## Four-photon frequency multiplication at 1030 nm: fine pitch and its contrast

### Problem

Two mutually coherent plane waves of equal amplitude and vacuum wavelength $\lambda$ = 1030 nm fall on a flat resist film from an ambient of refractive index 1. They arrive at angles $+\theta$ and $-\theta$ from the surface normal, with $\theta$ = 60°. Both are polarised perpendicular to the plane of incidence, so their electric fields are parallel. Reflection from the substrate and attenuation in the film are left out of the model.

The film is a model resist that responds to $M$ = 4 photons at once. At local intensity $I$, each resist site undergoes activation events at the rate $K I^M$, with an assumed coefficient $K$ = 2.5 × 10⁻⁴⁵ cm⁸ W⁻⁴ s⁻¹. The dose $D$ is the expected number of events per site. Doses from successive exposures add. The resist switches where $D \ge D_{\rm th}$, with an assumed threshold $D_{\rm th}$ = 0.001.

The film receives $M$ separate exposures. Between one exposure and the next, the relative phase of the two beams is advanced by $2\pi/M$. Each exposure consists of flat-topped pulses with total on-time $\tau$, during which the spatially averaged intensity in the film is $I_0$ = 10¹² W cm⁻².

1. Find the period of the recorded dose and its contrast, $V=(D_{\max}-D_{\min})/(D_{\max}+D_{\min})$.
2. Find the on-time $\tau$ per exposure that gives switched lines and unswitched spaces of equal width.
3. The intensity of all exposures is now scaled by a common factor $1+\varepsilon$, with $\tau$ unchanged. Find the range of $\varepsilon$ for which the linewidth stays within a fraction $\eta$ = 0.1 of its nominal value, and the range for which lines and spaces both survive.

### Solution

#### 1. Period and contrast

**The fringes of one exposure.** The wavevector components along the surface are $\pm(2\pi/\lambda)\sin\theta$, and they are conserved at the flat interface. The relative phase of the two waves at position $x$ is therefore

$$
\phi=\frac{4\pi x\sin\theta}{\lambda}=\frac{2\pi x}{p},\qquad p=\frac{\lambda}{2\sin\theta}.
$$

Because the fields are parallel and equal in amplitude, exposure $k$ has the intensity

$$
I_k=I_0\left[1+\cos\left(\phi+\frac{2\pi k}{M}\right)\right],\qquad k=0,1,\dots,M-1 .
$$

The optical period is

$p$ = 1030 nm / (2 sin 60°) = 595 nm.

**The harmonics of one dose.** The half-angle identity turns the $M$-photon response into a binomial expansion:

$$
(1+\cos\phi)^M=\frac{1}{2^M}\left(e^{i\phi/2}+e^{-i\phi/2}\right)^{2M}
=\frac{1}{2^M}\sum_{n=-M}^{M}\binom{2M}{M+n}e^{in\phi}.
$$

One exposure thus contains all harmonics from $n=0$ to $n=M$. Its dose vanishes at $\phi=\pi$, so its contrast is 1.

**The sum over phase steps.** In exposure $k$, the $n$-th term acquires the factor $e^{2\pi i nk/M}$. The geometric sum

$$
\sum_{k=0}^{M-1}e^{2\pi i nk/M}=
\begin{cases}M, & n \text{ a multiple of } M,\\ 0, & \text{otherwise}\end{cases}
$$

leaves the terms $n=0$ and $n=\pm M$. The outer binomial coefficients equal 1, and the total dose becomes

$$
D=K\tau I_0^M\,\frac{M}{2^M}\left[\binom{2M}{M}+2\cos M\phi\right]
=\bar D\,(1+V\cos M\phi),
$$

with

$$
\bar D=\frac{M}{2^M}\binom{2M}{M}K\tau I_0^M,\qquad
\boxed{V=\frac{2}{\binom{2M}{M}}}.
$$

The extreme doses are $\bar D(1\pm V)$, so $V$ is the contrast defined in the problem. Phase stepping cancels the lower harmonics but does not raise the $M$-th harmonic relative to the mean. The fine pattern therefore keeps the small relative amplitude that it already had within a single exposure.

For $M$ = 4, the central binomial coefficient is 70. The results are

- dose period: $p/M$ = 595 nm / 4 = 149 nm;
- contrast: $V$ = 2/70 = 0.0286.

Since $p/M=(\lambda/M)/(2\sin\theta)$, this is the period of one-photon fringes formed at the same angles with wavelength $\lambda/M$. The contrast has fallen from 1 to 0.0286.

#### 2. On-time for equal lines and spaces

The cosine is positive over half of each period. Lines and spaces are therefore equal when the threshold coincides with the mean dose, $D_{\rm th}=\bar D$. Solving for the on-time gives

$$
\tau=\frac{2^M D_{\rm th}}{M\binom{2M}{M}K I_0^M}.
$$

The units of $K I_0^4$ are (cm⁸ W⁻⁴ s⁻¹)(W cm⁻²)⁴ = s⁻¹, and its value is 2500 s⁻¹. Hence

$\tau$ = 2⁴ × 0.001 / (4 × 70 × 2500 s⁻¹) = 22.9 ns.

This is the accumulated pulse on-time of each exposure. The nominal linewidth is $w_0=p/(2M)$ = 74.3 nm.

#### 3. Intensity tolerance

**Linewidth.** Scaling the intensity by $1+\varepsilon$ scales the dose by $(1+\varepsilon)^M$. The switching condition is then

$$
(1+\varepsilon)^M(1+V\cos M\phi)\ge1
\quad\Longleftrightarrow\quad
\cos M\phi\ge-u,\qquad
u=\frac{1-(1+\varepsilon)^{-M}}{V}.
$$

For $|u|\le1$, the line centred at $\phi=0$ extends to $M\phi=\pm\arccos(-u)$. With $\phi=2\pi x/p$, its width is

$$
w=\frac{p}{\pi M}\arccos(-u)=w_0\left(1+\frac{2}{\pi}\arcsin u\right).
$$

**Allowed range.** A width $w_0(1\pm\eta)$ requires $u=\pm\sin(\pi\eta/2)$. Solving for $\varepsilon$ gives the two limits

$$
\varepsilon_\pm=\left[1\mp V\sin\frac{\pi\eta}{2}\right]^{-1/M}-1 .
$$

The width increases with $\varepsilon$, so every value between these limits is allowed. For $\eta$ = 0.1, the linewidth must lie between 66.9 nm and 81.8 nm, which requires

−0.111 % ≤ $\varepsilon$ ≤ +0.112 %.

**Loss of the pattern.** At $u=1$ the spaces close, and at $u=-1$ the lines vanish. Lines and spaces both survive for

$$
(1+V)^{-1/M}-1<\varepsilon<(1-V)^{-1/M}-1,
$$

which is −0.702 % < $\varepsilon$ < +0.727 %.

**Where the sensitivity comes from.** Near $\varepsilon=0$, $u=M\varepsilon/V$ to first order, so

$$
\left.\frac{1}{w_0}\frac{dw}{d\varepsilon}\right|_{\varepsilon=0}
=\frac{2M}{\pi V}=\frac{M}{\pi}\binom{2M}{M}.
$$

For $M$ = 4 this equals 89.1. A one-photon resist exposed once to the same fringes has $M=V=1$ and the value $2/\pi$. The four-photon process is more sensitive by the factor $M/V$ = 140: a factor 4 comes from the power law of the response, and a factor $1/V$ = 35 from the lost contrast.

The linewidth, divided by its nominal value, is plotted against the common intensity deviation $\varepsilon$ for both processes, each with its on-time fixed at the value that gives equal lines and spaces at $\varepsilon=0$. The four-photon curve rises from 0, where the lines vanish, to 2, where the spaces close, between −0.702 % and +0.727 %, and it crosses the band allowed by $\eta$ = 0.1 in a small part of that interval. The one-photon curve stays almost flat inside the band over the whole plotted range.

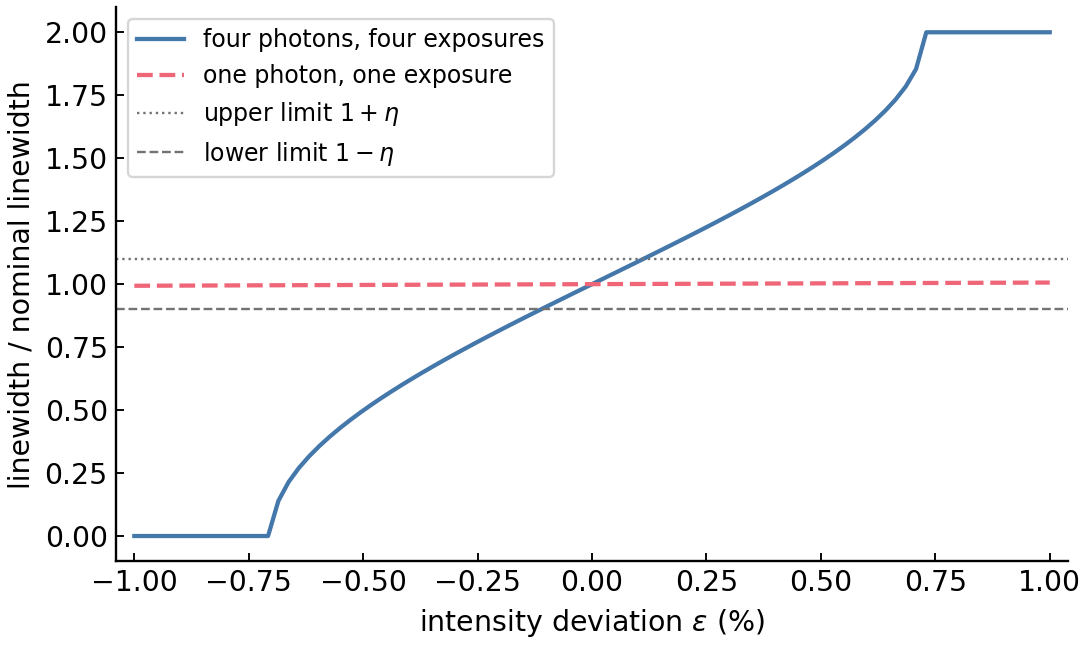

### Result

The four exposures record a period of 149 nm with contrast 0.0286. Equal lines and spaces need an on-time of 22.9 ns per exposure. To hold the linewidth within the stated fraction, the common intensity must stay between −0.111 % and +0.112 % of its nominal setting, measured as a deviation. The on-time rests on the assumed $K$ and $D_{\rm th}$. The period, contrast and intensity tolerances do not depend on their values once $\tau$ has been set by $\bar D=D_{\rm th}$.